# Appendix: Limits and scaling of resolidification from a melt at its melting point

## Model and conventions

A liquid layer of thickness $d$, uniformly at the melting temperature $T_m$, touches at time $t=0$ a semi-infinite solid at uniform temperature $T_0<T_m$. The original interface is $x=0$, with the solid at $x>0$ and the liquid at $-d<x<0$. The front stands at $x=-s(t)$, with $s(0)=0$.

The premises are:

- the front is planar and stays at $T_m$;
- the outer surface of the liquid is adiabatic;
- both phases have the same density $\rho$;
- the solid has constant conductivity $k$ and specific heat $c$, hence diffusivity $D=k/(\rho c)$.

The latent heat $L$ and the specific heat $c$ are taken per unit mass. With $\Delta T=T_m-T_0$, the Stefan number is

$$S=\frac{c\,\Delta T}{L}.$$

The liquid starts at $T_m$, its moving boundary is at $T_m$, and its outer surface passes no heat. Its temperature therefore stays at $T_m$, and it sends no heat to the front. All latent heat enters the solid:

$$\rho L\,\dot s=-k\left.\frac{\partial T}{\partial x}\right|_{x=-s}. \tag{A1}$$

## Dimensional analysis

Write $T=T_0+\Delta T\,\theta$. The heat equation then contains $D$ alone, and (A1) becomes $\dot s=-S D\,\partial\theta/\partial x$. The layer thickness does not enter until $s=d$. Before that moment, $s$ depends on $t$, $D$ and $S$. The dimensionless group $s/\sqrt{Dt}$ must be a function of $S$:

$$s=2b(S)\sqrt{Dt},\qquad t_f=\frac{d^2}{4b^2D}. \tag{A2}$$

Here $t_f$ is the time at which the layer is frozen. Dimensional analysis thus fixes the powers of $d$ and $D$ and leaves one function, $b(S)$.

## The similarity function

The heat equation, the condition $\theta=1$ at $x=-s$ and the condition $\theta\to0$ at large $x$ are satisfied by

$$\theta=\frac{\operatorname{erfc}\!\left(x/2\sqrt{Dt}\right)}{1+\operatorname{erf}b}. \tag{A3}$$

The denominator is $\operatorname{erfc}(-b)$. At the front,

$$-\frac{\partial\theta}{\partial x}=\frac{e^{-b^2}}{\sqrt{\pi Dt}\,(1+\operatorname{erf}b)},\qquad \dot s=b\sqrt{\frac Dt}.$$

Both sides of the heat balance vary as $t^{-1/2}$, so time cancels and

$$F(b)\equiv\sqrt\pi\,b\,e^{b^2}(1+\operatorname{erf}b)=S. \tag{A4}$$

For $b\ge0$, each $b$-dependent factor of $F$ increases. Since $F$ runs from zero to infinity, every $S>0$ has one positive root $b$.

An integral balance gives the same condition. Relative to solid at $T_0$, the material frozen up to time $t$ brings in the heat $\rho(L+c\Delta T)s$ per area. Equating this to the heat stored in the solid gives

$$\frac{1}{1+\operatorname{erf}b}\int_{-b}^{\infty}\operatorname{erfc}\xi\,d\xi=b\left(1+\frac1S\right).$$

The integral equals $e^{-b^2}/\sqrt\pi+b(1+\operatorname{erf}b)$, which returns (A4).

## Small Stefan number

Small $S$ means weak undercooling of the solid or large latent heat. Expansion of (A4) gives

$$S=\sqrt\pi\,b+2b^2+\sqrt\pi\,b^3+O(b^4).$$

Inverting term by term,

$$b=\frac{S}{\sqrt\pi}-\frac{2S^2}{\pi^{3/2}}+\left(\frac8\pi-1\right)\frac{S^3}{\pi^{3/2}}+O(S^4). \tag{A5}$$

Insertion into (A2) yields the freezing time:

$$t_f=\frac{\pi d^2}{4DS^2}\left[1+\frac{4S}{\pi}+\left(2-\frac4\pi\right)\frac{S^2}{\pi}+O(S^3)\right]. \tag{A6}$$

The leading term follows from a fixed interface as well. A solid whose face at $x=0$ is held at $T_m$ absorbs $2k\Delta T\sqrt{t/(\pi D)}$ per area. Setting this equal to $\rho Ld$ gives $t=\pi d^2/(4DS^2)$. The bracket in (A6) therefore contains the effect of the front's motion.

In terms of material parameters, the leading term is

$$t_f\simeq\frac{\pi(\rho Ld)^2}{4k\rho c\,(\Delta T)^2}.$$

It diverges as $(T_m-T_0)^{-2}$ when the preheat approaches the melting point.

## Large Stefan number

For large $S$ the root $b$ is large and $1+\operatorname{erf}b$ tends to 2. Replacing it by 2 in (A4) and squaring gives $2b^2e^{2b^2}=S^2/(2\pi)$. With the principal Lambert function $W$, defined by $We^W=z$, the leading root is

$$b_0=\sqrt{\tfrac12W\!\left(\frac{S^2}{2\pi}\right)}. \tag{A7}$$

For the correction, take the logarithm of (A4):

$$\ln b+b^2=\ln\frac{S}{2\sqrt\pi}-\ln\left(1-\tfrac12\operatorname{erfc}b\right).$$

Setting $b=b_0+\delta$ and linearising gives

$$\delta=\frac{b_0\operatorname{erfc}b_0}{2(1+2b_0^2)}+O(\operatorname{erfc}^2b_0), \tag{A8}$$

$$t_f=\frac{d^2}{4Db_0^2}\left[1-\frac{\operatorname{erfc}b_0}{1+2b_0^2}+O(\operatorname{erfc}^2b_0)\right].$$

Since $W(z)=\ln z-\ln\ln z+o(1)$ for large $z$, $b^2$ grows as $\ln S$, and $t_f$ falls as $d^2/(4D\ln S)$.

At $S=$ 10, the root of (A4) is 1.0368, while $b_0=$ 1.0123 and $b_0+\delta=$ 1.0376. At $S=$ 100, the corresponding values are 1.6818, 1.6796 and 1.6818.

The two leading laws also bracket the root at every positive $S$. Since $1<e^{b^2}(1+\operatorname{erf}b)$ and $1+\operatorname{erf}b<2$,

$$b_0<b<\frac{S}{\sqrt\pi},\qquad \frac{\pi d^2}{4DS^2}<t_f<\frac{d^2}{4Db_0^2}. \tag{A9}$$

The leading curves for $b$ consequently never intersect. A crossover can instead be defined by a correction or by a local exponent.

How does the root pass from one leading law to the other? The plot shows $b$ from (A4) against $S$ on logarithmic axes, together with $S/\sqrt\pi$ and $b_0$; no other parameter enters. The root follows the upper law at small $S$, bends away from it gradually and joins the lower law at large $S$, while the two leading curves stay apart throughout.

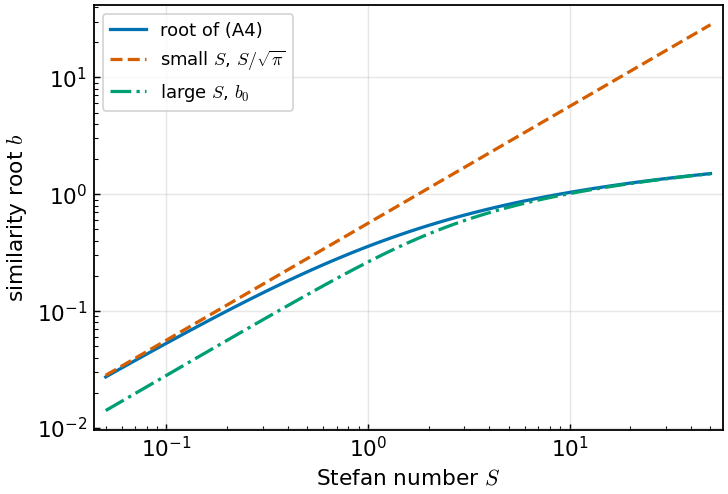

## Local exponents and crossovers

Define $n=d\ln b/d\ln S$. Logarithmic differentiation of (A4) gives

$$n=\frac1{1+w},\qquad w=2b^2\left(1+\frac1S\right). \tag{A10}$$

The exponent tends to 1 at small $S$, with $n=1-2S/\pi+O(S^2)$, and to 0 at large $S$. Equation (A2) then supplies the response of $t_f$ to each parameter, with the other listed parameters held fixed.

| Parameter | Local exponent of $t_f$ | $S\to0$ | $S\to\infty$ |
|---|---:|---:|---:|
| $d$ | $2$ | $2$ | $2$ |
| $k$ | $-1$ | $-1$ | $-1$ |
| $\rho$ | $1$ | $1$ | $1$ |
| $\Delta T$ | $-2n$ | $-2$ | $0$ |
| $L$ | $2n$ | $2$ | $0$ |
| $c$ | $1-2n$ | $-1$ | $1$ |

Thus $d$, $k$ and $\rho$ have no crossover. Two markers locate the change of behaviour in $S$.

**First correction equal to the leading term.** By (A6), this occurs at $S=\pi/4$.

**Midpoint of the exponent.** The condition $n=1/2$ means $w=1$. Its solution is $b_\times=$ 0.594, at $S_\times=$ 2.40. To show that it is unique, put $u=2b^2/S$, so that $w=2b^2+u$. Differentiation with (A4) gives

$$\frac{dw}{db}=4b+\frac{u(1-w)}{b}.$$

At any point where $w=1$, the slope is $4b>0$. The curve can therefore cross this level only upward. As $w$ runs from zero to infinity, it crosses once.

This midpoint has a direct meaning for the specific heat. With $k$, $\rho$, $L$ and $\Delta T$ fixed, raising $c$ shortens freezing below $S_\times$ and lengthens it above $S_\times$. The larger heat uptake competes with the smaller diffusivity. The minimum over $c$ gives the bound

$$t_f\ge C\,\frac{\rho Ld^2}{k\Delta T},\qquad C=\frac{S_\times}{4b_\times^2}, \tag{A11}$$

where $C=$ 1.70. Equality holds at $S=S_\times$.

## Depth of the heated solid

At $t=t_f$, (A2) gives $2\sqrt{Dt_f}=d/b$. The temperature rise at depth $H$ below the original interface is therefore

$$T-T_0=\Delta T\,\frac{\operatorname{erfc}(bH/d)}{1+\operatorname{erf}b}. \tag{A12}$$

With $\zeta=bH/d$, the two regimes of the numerator are

$$\operatorname{erfc}\zeta=1-\frac{2\zeta}{\sqrt\pi}+O(\zeta^3)\quad(\zeta\to0),$$

$$\operatorname{erfc}\zeta=\frac{e^{-\zeta^2}}{\sqrt\pi\,\zeta}\left[1-\frac1{2\zeta^2}+O(\zeta^{-4})\right]\quad(\zeta\to\infty).$$

The scale separating them is $H=d/b$. At small $S$ it becomes $\sqrt\pi\,d/S$, so freezing at small $S$ heats a depth many times the layer thickness.

## Numbers for a preheated semiconductor

Consider a 300 nm melt on a model semiconductor preheated to 900 K. The assumed material parameters are $T_m=$ 1700 K, $D=$ 0.1 cm²/s, $c=$ 1000 J/(kg K) and $L=$ 1.8 × 10⁶ J/kg. All results below belong to this model.

The Stefan number is 0.444, and (A4) gives $b=$ 0.198. The layer freezes in 57.6 ns. The front speed at the end is $2b^2D/d=$ 2.60 m/s. The mean speed $d/t_f$ is twice this value.

The table compares the similarity result with successive truncations of (A6) for three initial solid temperatures. Times are in ns.

| $T_0$ (K) | $S$ | $b$ | $t_f$ from (A4) | Leading term | Through order $S$ in bracket | Through order $S^2$ in bracket |
|---:|---:|---:|---:|---:|---:|---:|
| 300 | 0.778 | 0.301 | 24.78 | 11.68 | 23.26 | 24.89 |
| 900 | 0.444 | 0.198 | 57.60 | 35.78 | 56.03 | 57.67 |
| 1500 | 0.111 | 0.0586 | 655.2 | 572.6 | 653.6 | 655.2 |

At 900 K, the first correction is 56.6 percent of the leading term. The marker $S=\pi/4$ corresponds to $T_0=$ 286 K.

The midpoint $S_\times$ cannot be reached by cooling the solid in this model. Even at $T_0=0$, the Stefan number is $cT_m/L=$ 0.944, below $S_\times$.

The local exponent at the stated preheat is $n=$ 0.798. Since $d\ln t_f/dT_0=2n/\Delta T$, an increase of the preheat lengthens freezing at the rate of 0.199 percent per kelvin.

The thermal depth $d/b$ at the end of freezing is 1520 nm. At a depth of 3000 nm, (A12) gives a temperature rise of 3.40 K. Doubling the melt thickness at the same preheat multiplies the freezing time by four, doubles the thermal depth and halves the final front speed.